# Inferring fluorine dissociation from residual F2 in helium

A mixture of F2 and He is held at a total pressure of 1000 Pa. Before dissociation, the mole fraction of F2 is 0.01. At each of five temperatures around 800 K, the partial pressure $p_2$ of the remaining F2 is read in the hot gas. The readings below were made up for this exercise and rounded to two decimals, as an instrument's output would be.

| $T$ / K | $p_2$ / Pa |
|---|---|
| 760 | 8.25 |
| 780 | 7.61 |
| 800 | 6.96 |
| 820 | 6.12 |
| 840 | 5.29 |

The error budget, also part of the exercise, is as follows:

- Each reading has an independent standard deviation $\sigma$ of 0.03 Pa, rounding included.
- The initial mole fraction $x$ has a relative standard uncertainty $u_x$ of 0.01, shared by all five points.
- The total pressure $P$ has a relative standard uncertainty $u_P$ of 0.0025, also shared.
- The temperatures are taken as free of error.

**Task.** Find the equilibrium constant $K_0$ at $T_0$ = 800 K and the dissociation enthalpy $\Delta H$, each with its standard uncertainty.

## Premises and conventions

The gas is ideal and in equilibrium. Helium is inert, fluorine is present as F2 and F, and none is lost to the walls. The total pressure stays fixed while the number of particles changes. For F2 ⇌ F + F we use

$$K=\frac{p_F^2}{p_2},$$

which has the unit of pressure. $\Delta H$ is counted per mole of F2 dissociated and is taken as constant over the temperatures used.

## Forward model: from K to the dissociated fraction

Start from one mole of mixture and let a fraction $a$ of its F2 dissociate. There are then $x(1-a)$ moles of F2, $2xa$ moles of F and $1-x$ moles of He, in total $1+xa$. The partial pressures are

$$p_2=\frac{x(1-a)P}{1+xa},\qquad p_F=\frac{2xaP}{1+xa},$$

and therefore

$$K=\frac{4xPa^2}{(1-a)(1+xa)}.$$

Multiplying out gives the quadratic

$$x(K+4P)a^2+K(1-x)a-K=0.$$

For $0<x\le1$ the product of its roots is negative, so one root is positive. The left side is $-K$ at $a=0$ and $4xP$ at $a=1$, so this root lies between 0 and 1. It can be written as

$$a=\frac{2}{1-x+\sqrt{(1-x)^2+4x(1+4P/K)}}.$$

Two limits at fixed $K$ and $P$ follow:

- For pure F2, $x=1$ and $a=\sqrt{K/(K+4P)}$.
- For $x\to0$, the square root tends to 1 and $a\to1$.

## Inversion: from a reading to K

Solving the expression for $p_2$ for the dissociated fraction gives

$$a=\frac{xP-p_2}{x(P+p_2)}.$$

Hence $1+xa=P(1+x)/(P+p_2)$, and the atom pressure becomes

$$p_F=\frac{2(xP-p_2)}{1+x}.$$

The constant then follows from each reading without solving a quadratic:

$$K=\frac{4(xP-p_2)^2}{(1+x)^2p_2}.$$

The reading enters through the difference $xP-p_2$. This is where errors are amplified. Taking the logarithm and differentiating gives

$$\frac{\partial\ln K}{\partial\ln p_2}=-\frac{xP+p_2}{xP-p_2},\qquad
\frac{\partial\ln K}{\partial\ln P}=\frac{2xP}{xP-p_2},$$

$$\frac{\partial\ln K}{\partial\ln x}=\frac{2xP}{xP-p_2}-\frac{2x}{1+x}.$$

With the reduced reading $r=p_2/(xP)$, the standard deviation of $\ln K$ due to the reading is, to first order,

$$s=\frac{\sigma}{xP}\,\frac{1+r}{r(1-r)}.$$

The five readings give:

| $T$ / K | $r$ | $a$ | $K$ / Pa | $s$ |
|---|---|---|---|---|
| 760 | 0.825 | 0.174 | 1.46 | 0.0379 |
| 780 | 0.761 | 0.237 | 2.94 | 0.0290 |
| 800 | 0.696 | 0.302 | 5.21 | 0.0240 |
| 820 | 0.612 | 0.386 | 9.65 | 0.0204 |
| 840 | 0.529 | 0.469 | 16.4 | 0.0184 |

The coldest point has the largest $s$, so the five points should not get equal weights.

## Fit: from five constants to two parameters

The van 't Hoff equation $d\ln K/dT=\Delta H/(RT^2)$, integrated at constant $\Delta H$, gives a straight line:

$$y=b+hz,\qquad y=\ln\frac{K}{\mathrm{Pa}},\quad z=1-\frac{T_0}{T},$$

$$b=\ln\frac{K_0}{\mathrm{Pa}},\qquad h=\frac{\Delta H}{RT_0}.$$

We minimise $Q=\sum_i w_i(y_i-b-hz_i)^2$ with $w_i=1/s_i^2$. Let a bar denote the weighted mean, and define $W=\sum_iw_i$ and $S=\sum_iw_i(z_i-\bar z)^2$. Setting the derivatives of $Q$ with respect to $b$ and $h$ to zero gives

$$h=\frac{1}{S}\sum_iw_i(z_i-\bar z)y_i,\qquad b=\bar y-h\bar z.$$

The data yield $h$ = 24.0 and $b$ = 1.67. Converted to the parameters sought, these are

- $K_0$ = 5.29 Pa,
- $\Delta H$ = 159 kJ/mol.

At the minimum, $Q$ is 2.74. For reading errors alone, in the linear approximation, its expected value is three: five readings less two fitted parameters. The value found lies below that, so $Q$ gives no reason to add a third parameter.

## How the errors carry through

### Independent reading errors

Each $y_i$ has variance $1/w_i$. Inserting this into the linear formula for $h$ gives $\sum_iw_i(z_i-\bar z)^2/S^2=1/S$. The mean $\bar y$ has variance $1/W$. Its covariance with $h$ is proportional to $\sum_iw_i(z_i-\bar z)$, which is zero. Therefore

$$\operatorname{var}h=\frac1S,\qquad \operatorname{var}b=\frac1W+\frac{\bar z^2}{S},\qquad \operatorname{cov}(b,h)=-\frac{\bar z}{S}.$$

The readings alone contribute a standard uncertainty of 2.23 kJ/mol to $\Delta H$.

### Shared errors of composition and pressure

An error in $x$ or $P$ moves all five points together, and more data at the same settings do not average it out. Let the values used in the evaluation change by the relative amounts $\varepsilon_x$ and $\varepsilon_P$, with the weights held fixed. With

$$D_i=\frac{2}{1-r_i},\qquad g=\frac{2x}{1+x},$$

the derivatives above give

$$\delta y_i=D_i(\varepsilon_x+\varepsilon_P)-g\,\varepsilon_x.$$

The term with $g$ is the same at every temperature, so it shifts $b$ and leaves $h$ unchanged. The fit formulas then give

$$\delta h=A(\varepsilon_x+\varepsilon_P),\qquad A=\frac1S\sum_iw_i(z_i-\bar z)D_i,$$

$$\delta b=B(\varepsilon_x+\varepsilon_P)-g\,\varepsilon_x,\qquad B=\bar D-\bar zA.$$

Here $A$ = −64.4 and $B$ = 6.99. The sign of $A$ has a direct reading. Raising $xP$ raises the inferred atom pressure at every point, and by the largest factor at the cold end, where $xP-p_2$ is smallest. The line becomes flatter and $\Delta H$ falls.

Raising $x$ by one standard uncertainty changes $\Delta H$ by −4.29 kJ/mol in this linear estimate. Repeating the fit with the raised $x$ and the same weights gives a change of −4.14 kJ/mol. The difference between the two numbers is the effect of the higher orders.

### Total uncertainty

The readings, $x$ and $P$ are independent sources of error, so their contributions add:

$$\sigma_h^2=\frac1S+A^2(u_x^2+u_P^2),$$

$$\sigma_b^2=\frac1W+\frac{\bar z^2}{S}+(B-g)^2u_x^2+B^2u_P^2,$$

$$\operatorname{cov}(b,h)=-\frac{\bar z}{S}+A(B-g)u_x^2+AB\,u_P^2.$$

To first order, $\sigma_{\Delta H}=RT_0\sigma_h$ and $\sigma_{K_0}=K_0\sigma_b$.

| Parameter | Value | Standard uncertainty |
|---|---|---|
| $K_0$ / Pa | 5.29 | 0.39 |
| $\Delta H$ / (kJ/mol) | 159 | 5.0 |

The correlation coefficient of $b$ and $h$ is −0.912. It has to be kept when $K$ is predicted at another temperature:

$$\sigma_{\ln K}^2=\sigma_b^2+2z\operatorname{cov}(b,h)+z^2\sigma_h^2.$$

The composition supplies a fraction 0.750 of the variance of $\Delta H$, more than the readings and the pressure together. In this error budget, a better value of $x$ is the first thing to ask for.

## Where a reading tells most about K

For a fixed $\sigma$, the reading error $s$ depends on $r$ through $(1+r)/[r(1-r)]$. Setting the derivative of its logarithm to zero gives

$$\frac1{1+r}-\frac1r+\frac1{1-r}=0\quad\Rightarrow\quad r^2+2r-1=0,$$

so that

$$r_*=\sqrt2-1,\qquad s_*=(3+2\sqrt2)\frac{\sigma}{xP}.$$

The function grows without bound at $r\to0$ and $r\to1$, so this single stationary point between them is the minimum. With too little dissociation, the difference $xP-p_2$ is poorly known; with too much, $p_2$ itself is.

The standard deviation $s$ of $\ln K$ due to the reading is plotted against the reduced reading $r$, with $\sigma$ = 0.03 Pa and $xP$ = 10 Pa held fixed. All five readings lie to the right of the minimum at $r_*$ = 0.414, and the coldest one sits highest on the rising branch.

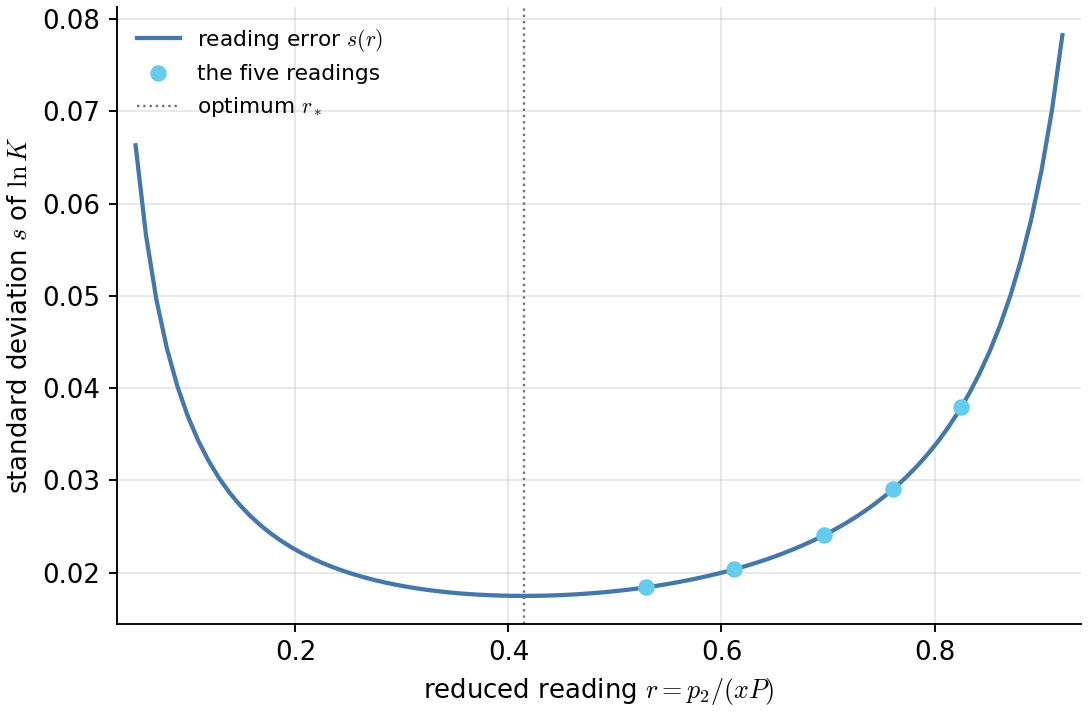

Inserting $r_*$ into the formula for $K$ gives the constant at which the optimum is reached:

$$K_*=\frac{8(\sqrt2-1)xP}{(1+x)^2}.$$

If the fitted line is extended with the same $\Delta H$, this corresponds to

$$T_*=\frac{T_0}{1-\ln(K_*/K_0)/h},$$

or 866 K, which is above the hottest point in the table.

## Back to the dissociated fraction

With the fitted $K_0$, the quadratic gives $a$ = 0.304 for the dilute mixture at 800 K. For pure F2 at the same temperature and total pressure, the same $K_0$ gives $a$ = 0.0363. Dilution at fixed total pressure lowers the partial pressure of fluorine, and a larger fraction of it dissociates. Both fractions are results of the model fitted to the made-up readings.